# Gradient error of DMRG-SCF and selected-CI wavefunctions

A wavefunction that misses its variational optimum by a small amount has an energy error of second order in that amount and, in general, a force error of first order. We derive both errors twice, first by expanding the energy in its parameters and then by expanding the state in eigenvectors of the Hamiltonian.

## Setting and conventions

We use the Born–Oppenheimer approximation, real wavefunctions and atomic units (hartree and bohr). The variable $x$ is one nuclear coordinate, such as the stretch of the process gas N₂. The force is minus the gradient of the energy with respect to $x$.

A multiconfigurational self-consistent-field (MCSCF) wavefunction is a sum of Slater determinants whose coefficients and orbitals are both optimised. The determinants differ in how they fill a chosen set of *active* orbitals. A complete active space contains every such filling. We consider two ways of truncating it.

- **Selected configuration interaction (CI)** keeps a list of determinants. In heat-bath CI, determinant $a$ joins the list when $|H_{ai}c_i|>\varepsilon$ for some listed determinant $i$ with coefficient $c_i$. Here $H_{ai}$ is a Hamiltonian matrix element and $\varepsilon$ is the threshold.
- **The density matrix renormalisation group (DMRG)** writes the coefficients as a matrix product state (MPS), with one tensor per orbital and a limit, the bond dimension, on the matrix size. DMRG-SCF adds orbital optimisation.

Collect the wavefunction parameters in a vector $\lambda$, and let $E(x,\lambda)$ be the expectation value of the Hamiltonian in the normalised state. A superscript $x$ means a partial derivative at fixed $\lambda$. The *response-free gradient*, or MCSCF gradient formula, is

$$E^x=\sum_{pq}D_{pq}h^x_{pq}+\frac12\sum_{pqrs}\Gamma_{pqrs}(pq|rs)^x+E^x_{\rm nuc}. \tag{1}$$

Here $D$ and $\Gamma$ are the one- and two-particle density matrices, $h_{pq}$ and $(pq|rs)$ are the one- and two-electron integrals, and $E_{\rm nuc}$ is the nuclear repulsion. The orbitals are kept orthonormal by a fixed smooth rule as $x$ changes, so the integral derivatives include the basis-overlap terms.

## Why active–active rotations matter

A parameter is *redundant* if the other parameters can reproduce its effect on the state. Let $\hat A$ be the antisymmetric operator that generates a rotation of two active orbitals into each other, so that $\Psi$ becomes $e^{\theta\hat A}\Psi$. Antisymmetry gives $\langle\Psi|\hat A|\Psi\rangle=0$, and therefore

$$\left.\frac{\partial E}{\partial\theta}\right|_{\theta=0}=2\langle r|\hat A\Psi\rangle,\qquad r=(\hat H-E)\Psi. \tag{2}$$

In a complete active space, $\hat A\Psi$ is a combination of determinants already present, so the rotation is redundant. The converged residual $r$ is orthogonal to all these determinants, and (2) vanishes.

Assume that the truncated solver has reached a point where the energy is stationary in its own parameters, the listed coefficients or the MPS tensors. Then $r$ is orthogonal to the variations of the state that changes of these parameters produce. If $\hat A\Psi$ has a component outside those variations, the rotation is nonredundant and (2) need not vanish.

For example, put two noninteracting electrons in the orbital $\cos\theta\,\phi_1+\sin\theta\,\phi_2$. At $\theta=0$ the state is a list of one determinant, and also an MPS of bond dimension one. Its energy is

$$E(\theta)=2\left(h_{11}\cos^2\theta+2h_{12}\sin\theta\cos\theta+h_{22}\sin^2\theta\right),$$

with slope $4h_{12}$ at $\theta=0$. No change of the single coefficient removes this slope.

## The result

Let $\lambda_*(x)$ be a chosen point at which all parameters are stationary, with energy $E_*(x)$. This reference depends on the choice of parameters. If $\lambda$ holds the solver's own parameters and all nonredundant rotations, the reference is the fully optimised truncated wavefunction. If $\lambda$ holds all active-space coefficients, the reference is the complete-active-space wavefunction, and the active–active rotations are dropped as redundant.

Define the residual gradient $g$ at the solver's point $\lambda$, and the Hessian $G$ and mixed derivative $g^x$ at $\lambda_*$:

$$g_i=\frac{\partial E}{\partial\lambda_i},\qquad G_{ij}=\frac{\partial^2E}{\partial\lambda_i\partial\lambda_j},\qquad g^x_i=\frac{\partial^2E}{\partial\lambda_i\partial x}.$$

The components of $g$ vanish for parameters that the solver has optimised, and the rest belong to the neglected parameters. For $\lambda$ close to $\lambda_*$ and positive definite $G$, the energy error $\Delta E$ and the gradient error $\delta$ are

$$\Delta E\equiv E(x,\lambda)-E_*=\tfrac12\,g^{T}G^{-1}g+O(g^3), \tag{3}$$

$$\delta\equiv E^x(x,\lambda)-\frac{dE_*}{dx}=g^{T}G^{-1}g^x+O(g^2). \tag{4}$$

They are linked by

$$|\delta|\le\sqrt{2K\,\Delta E}+O(\Delta E),\qquad K=(g^x)^{T}G^{-1}g^x. \tag{5}$$

## Route 1: expansion in the parameters

**Step 1: locate the solver's point.** Write $d=\lambda-\lambda_*$. The parameter gradient vanishes at $\lambda_*$, so its Taylor expansion is $g=Gd+O(d^2)$. Since $G$ is invertible,

$$d=G^{-1}g+O(g^2). \tag{6}$$

**Step 2: expand the energy.** Stationarity removes the linear term:

$$E(x,\lambda)=E_*+\tfrac12\,d^{T}Gd+O(d^3).$$

Inserting (6) and using the symmetry of $G$ gives (3).

**Step 3: find the reference slope.** By the chain rule, $dE_*/dx$ is $E^x(x,\lambda_*)$ plus the parameter gradient times $d\lambda_*/dx$. The parameter gradient is zero there, so

$$\frac{dE_*}{dx}=E^x(x,\lambda_*).$$

**Step 4: expand the response-free gradient.** The optimisation makes $E$ stationary in $\lambda$, but imposes no such condition on $E^x$. The derivative of $E^x$ with respect to $\lambda$ is $g^x$, so a linear term survives:

$$E^x(x,\lambda)=E^x(x,\lambda_*)+d^{T}g^x+O(d^2).$$

Subtracting the reference slope and inserting (6) gives (4).

**Step 5: eliminate the residual.** A positive definite $G$ has a real symmetric square root. The vector $G^{-1/2}g$ has length $\sqrt{2\Delta E}$ to leading order, and $G^{-1/2}g^x$ has length $\sqrt K$. The leading term of (4) is their scalar product. With $\gamma$ the angle between them,

$$\delta=\cos\gamma\,\sqrt{2K\,\Delta E}+O(\Delta E), \tag{7}$$

and $|\cos\gamma|\le1$ gives (5).

**Step 6: interpret the constant.** Differentiating the stationarity condition along $x$ gives the response equation $G\,d\lambda_*/dx=-g^x$. Differentiating the slope of Step 3 then gives

$$\frac{d^2E_*}{dx^2}=E^{xx}-K. \tag{8}$$

Thus $K$ is the amount by which relaxation of the wavefunction lowers the force constant.

In the two-electron example, take $h_{22}>h_{11}$. To leading order in $h_{12}$ we have $g=4h_{12}$, $G=4(h_{22}-h_{11})$ and $g^x=4h^x_{12}$, so

$$\Delta E\simeq\frac{2h_{12}^2}{h_{22}-h_{11}},\qquad \delta\simeq\frac{4h_{12}h^x_{12}}{h_{22}-h_{11}}.$$

## Route 2: expansion in eigenstates

**Step 1: decompose the state.** Let $H(x)$ be the Hamiltonian matrix of the complete active space, nuclear repulsion included. At the geometry of interest it has orthonormal eigenvectors $|k\rangle$ and eigenvalues $E_k$. The ground state $|0\rangle$ is the reference, and the gaps $\omega_k=E_k-E_0$ are positive for $k\ge1$, with $\omega_1$ the smallest.

A selected-CI vector or an MPS lies in this space, whatever rotation has been applied among the active orbitals. With a suitable overall sign, the normalised state is

$$\Psi=\sqrt{1-s^2}\,|0\rangle+\chi,\qquad \chi=\sum_{k\ge1}a_k|k\rangle,\qquad s^2=\sum_{k\ge1}a_k^2.$$

**Step 2: evaluate the energy.** The matrix $H$ is diagonal in this basis, so there are no cross terms:

$$\Delta E=\sum_{k\ge1}\omega_ka_k^2\ \ge\ \omega_1s^2. \tag{9}$$

**Step 3: evaluate the gradient.** The response-free gradient is $\langle\Psi|H^x|\Psi\rangle$. Differentiating $H|0\rangle=E_0|0\rangle$ and projecting on $\langle0|$ gives the Hellmann–Feynman theorem, $dE_0/dx=H^x_{00}$, where $H^x_{kl}=\langle k|H^x|l\rangle$. The matrix $H^x$ need not be diagonal, so cross terms remain:

$$\delta=2\sqrt{1-s^2}\sum_{k\ge1}a_kH^x_{k0}+\langle\chi|H^x-H^x_{00}|\chi\rangle. \tag{10}$$

Equations (9) and (10) are identities for a state at any distance from $|0\rangle$.

**Step 4: identify the derivatives.** Take the $a_k$ as parameters, with the vectors $|k\rangle$ frozen at the chosen geometry. Differentiating (9), and differentiating (10) at $a=0$, gives

$$g_k=2\omega_ka_k,\qquad G_{kl}=2\omega_k\ \text{for}\ k=l\ \text{and zero otherwise},\qquad g^x_k=2H^x_{k0}.$$

It follows that

$$\tfrac12\,g^TG^{-1}g=\sum_{k\ge1}\omega_ka_k^2,\qquad g^TG^{-1}g^x=2\sum_{k\ge1}a_kH^x_{k0}.$$

The first expression equals (9), which proves (3). The second differs from (10) by terms of order $s^2$. Since $a_k=g_k/2\omega_k$, these terms are $O(g^2)$, which proves (4).

A smooth, invertible, $x$-independent change of parameters with Jacobian $J$ replaces $g$, $g^x$ and $G$ by $J^Tg$, $J^Tg^x$ and $J^TGJ$ to leading order. The Jacobian cancels from both products, so the result holds in other coordinates too.

**Step 5: bound the error.** In these coordinates

$$K=2\sum_{k\ge1}\frac{(H^x_{k0})^2}{\omega_k}.$$

Apply the Cauchy–Schwarz inequality to the sequences $\sqrt{\omega_k}\,a_k$ and $H^x_{k0}/\sqrt{\omega_k}$. The first term of (10) is then at most $\sqrt{2K\Delta E}$ in magnitude.

Let $w$ be the difference between the largest and smallest eigenvalues of $H^x$. Because $H^x_{00}$ lies between them, the second term is at most $ws^2$ in magnitude. With (9),

$$|\delta|\le\sqrt{2K\,\Delta E}+\frac{w}{\omega_1}\,\Delta E. \tag{11}$$

This is (5) with an explicit remainder.

## What each route assumes

**Route 1** assumes that $E(x,\lambda)$ has three continuous derivatives and that $\lambda$ is close enough to the chosen stationary point $\lambda_*$ for (6) to hold. Redundant parameters, including normalisation and the gauge freedom of the MPS tensors, must be removed so that $G$ is invertible. Equations (3) and (4) then hold at a saddle point as well, while (5) requires a minimum.

The route does not assume that the state is linear in its parameters. It therefore covers MPS tensors and every class of orbital rotation. Its matrix $G$ belongs to one parameter set, so it must be evaluated again when a new threshold or bond dimension changes that set.

**Route 2** assumes a finite symmetric matrix $H(x)$, differentiable in $x$, with a nondegenerate ground state. It needs no small residual for (11), and its constants $K$, $w$ and $\omega_1$ are independent of the truncation. Its reference is the complete-active-space state for the given active orbitals. Relaxation through rotations that mix active with inactive or empty orbitals lies outside it.

**Both routes** assume that the energy is an expectation value, so neither covers an energy with a perturbative correction added. Both give the square root as an upper bound. By (7), the force error scales as $\sqrt{\Delta E}$ along a sequence of calculations when $\sqrt K\cos\gamma$ tends to a finite nonzero limit.

## When the MCSCF formula is the slope of the computed energy

The solver follows its own path $\lambda(x)$ and produces the curve $\tilde E(x)=E(x,\lambda(x))$. Where the path is differentiable, the chain rule gives

$$\frac{d\tilde E}{dx}=E^x+g^T\frac{d\lambda}{dx}. \tag{12}$$

Formula (1) is therefore the slope of the computed curve if and only if $g^Td\lambda/dx=0$. Three consequences follow.

- If the MPS tensors or CI coefficients and all nonredundant rotations are stationary, the condition holds however the parameters move with $x$.
- If active–active rotations are left unoptimised and follow the geometry by another rule, they contribute to the last term of (12). That term must then be added to (1).
- Omitted determinants have coefficients fixed at zero and contribute nothing to that term while the list is unchanged. If the remaining parameters are stationary or fixed, (1) is the slope of the computed curve, and its error against the reference is $\delta=d\Delta E/dx$.

## A model bond stretch

We apply heat-bath selection to a model of a diatomic stretch. All its parameters are assumed, so the numbers describe the model and are not properties of N₂.

One leading determinant has energy zero. It couples to $N$ = 24 other determinants, which share the energy $\Omega$ = 1 hartree and do not couple to each other. The orbital parameters are fixed. At $x=0$ the couplings are $V_k=V_1\,10^{-(k-1)/4}$, with $V_1$ = 0.05 hartree. They vary linearly with $x$ in one of two assumed ways:

- **Case A:** every coupling has the same slope, $V_k^x=u$, with $u$ = 0.01 hartree/bohr.
- **Case B:** each slope is proportional to its coupling, $V^x_k=V_k/\ell$, with $\ell$ = 2 bohr.

Starting from the leading determinant, the selection keeps the $n$ determinants with $V_k>\varepsilon$. Later passes add none, because the leading coefficient falls below one. We hold this list fixed as $x$ varies.

Let $\lambda_k$ be the coefficient of determinant $k$ divided by the leading coefficient. Then

$$E=\frac{2V^T\lambda+\Omega\,\lambda^T\lambda}{1+\lambda^T\lambda},\qquad g_k=\frac{2\,[V_k+(\Omega-E)\lambda_k]}{1+\lambda^T\lambda}.$$

Define $S_n=\sum_{k\le n}V_k^2$, $T_n=\sum_{k\le n}V_kV^x_k$ and $R_n=\sqrt{\Omega^2/4+S_n}$. Setting $g_k=0$ for the listed determinants gives their coefficients, the lowest energy $\mathcal E_n$ and its slope:

$$\lambda_k=-\frac{V_k}{\Omega-\mathcal E_n},\qquad \mathcal E_n=\frac\Omega2-R_n,\qquad \mathcal E_n^x=-\frac{T_n}{R_n}.$$

The reference has $n=N$, so the errors are $\Delta E=\mathcal E_n-\mathcal E_N$ and $\delta=\mathcal E^x_n-\mathcal E^x_N$.

For the estimates (3) and (4), write $C_n=[1+S_n/(\Omega-\mathcal E_n)^2]^{-1}$ for the weight of the leading determinant. An omitted determinant has $g_k=2C_nV_k$. At the reference, $G$ is the unit matrix times $G_0=2C_N(\Omega-\mathcal E_N)$, and $g^x_k=2C_N(V^x_k-\mathcal E^x_N\lambda_{*k})$. Hence

$$\tfrac12\,g^TG^{-1}g=\frac{2C_n^2}{G_0}(S_N-S_n),$$

$$g^TG^{-1}g^x=\frac{4C_nC_N}{G_0}\left[T_N-T_n+\frac{\mathcal E^x_N\,(S_N-S_n)}{\Omega-\mathcal E_N}\right].$$

The Hamiltonian is linear in $x$, so $E^{xx}=0$, and (8) gives $K=\sum_k(V^x_k)^2/R_N-T_N^2/R_N^3$. This is 0.00476 hartree/bohr² in case A and 0.00179 hartree/bohr² in case B.

In the table, energies are in hartree and gradients in hartree/bohr.

| Threshold $\varepsilon$ | 10⁻³ | 10⁻⁴ | 10⁻⁵ |
|---|---|---|---|
| Determinants added, $n$ | 7 | 11 | 15 |
| $\Delta E$, both cases | 1.15 × 10⁻⁶ | 1.15 × 10⁻⁸ | 1.15 × 10⁻¹⁰ |
| $\tfrac12 g^TG^{-1}g$ | 1.15 × 10⁻⁶ | 1.15 × 10⁻⁸ | 1.15 × 10⁻¹⁰ |
| $\delta$, case A | 4.03 × 10⁻⁵ | 4.03 × 10⁻⁶ | 4.01 × 10⁻⁷ |
| $g^TG^{-1}g^x$, case A | 4.03 × 10⁻⁵ | 4.03 × 10⁻⁶ | 4.01 × 10⁻⁷ |
| $\sqrt{2K\Delta E}$, case A | 1.04 × 10⁻⁴ | 1.04 × 10⁻⁵ | 1.04 × 10⁻⁶ |
| $\delta$, case B | 1.14 × 10⁻⁶ | 1.14 × 10⁻⁸ | 1.14 × 10⁻¹⁰ |

Both estimates match the directly computed errors to within one part in a thousand. The omitted couplings form a geometric series that starts just below $\varepsilon$, so $\Delta E$ scales as $\varepsilon^2$.

In case A, $T_N-T_n$ scales as $\varepsilon$. Between the loosest and tightest thresholds, the slope of $\log\delta$ against $\log\Delta E$ is 0.50. This is the square-root law: one more digit in the force costs two more digits in the energy.

In case B, the omitted slopes shrink along with the omitted couplings, so $T_N-T_n$ scales as $\varepsilon^2$ and the logarithmic slope is 1.00. The ratio $\delta/\sqrt{2K\Delta E}$ falls from 0.0178 to 1.78 × 10⁻⁴, so the bound holds with a growing margin.

How fast does the force error fall as the energy converges? The plot shows $\delta$ and the bound $\sqrt{2K\Delta E}$ against $\Delta E$ for $N$ = 24, $\Omega$ = 1 hartree, $V_1$ = 0.05 hartree, $u$ = 0.01 hartree/bohr and $\ell$ = 2 bohr, with $n$ treated as continuous in the geometric sums and points at the three tabulated thresholds. Case A runs parallel to its bound, at about 0.39 times its value, whereas case B falls in proportion to $\Delta E$ and drops ever further below its own bound.

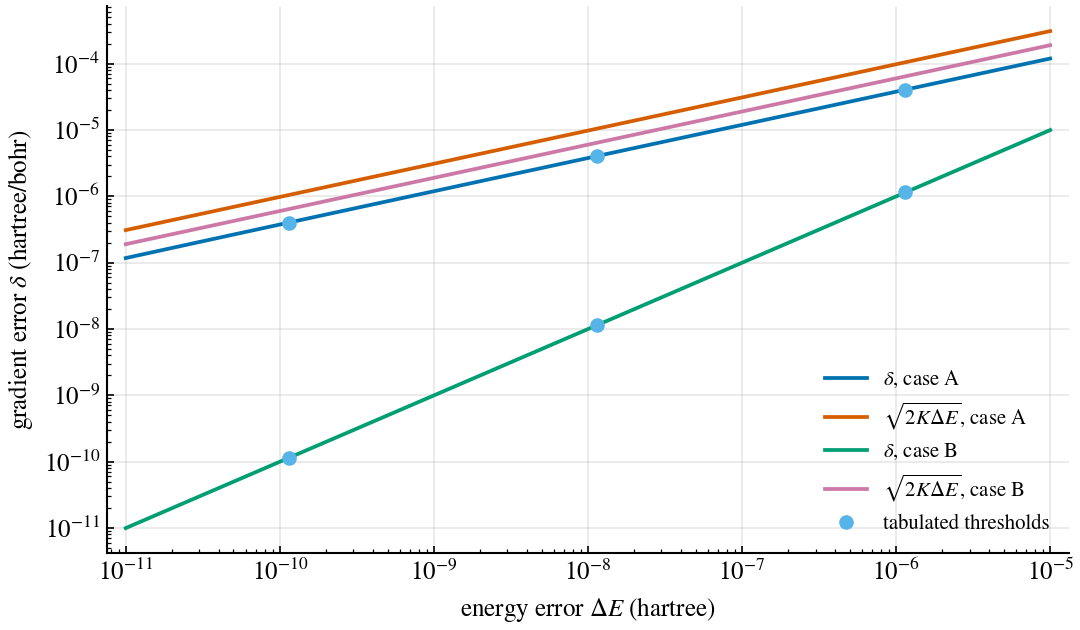

To leading order, (5) guarantees a force tolerance $\tau$ when

$$\Delta E\le\frac{\tau^2}{2K}.$$

For $\tau$ = 1 meV/Å, it suffices in case A to have an energy error of at most 3.98 × 10⁻⁸ hartree. The loosest threshold fails this criterion and leaves a force error of magnitude 2.07 meV/Å. The middle threshold meets it and leaves 0.207 meV/Å.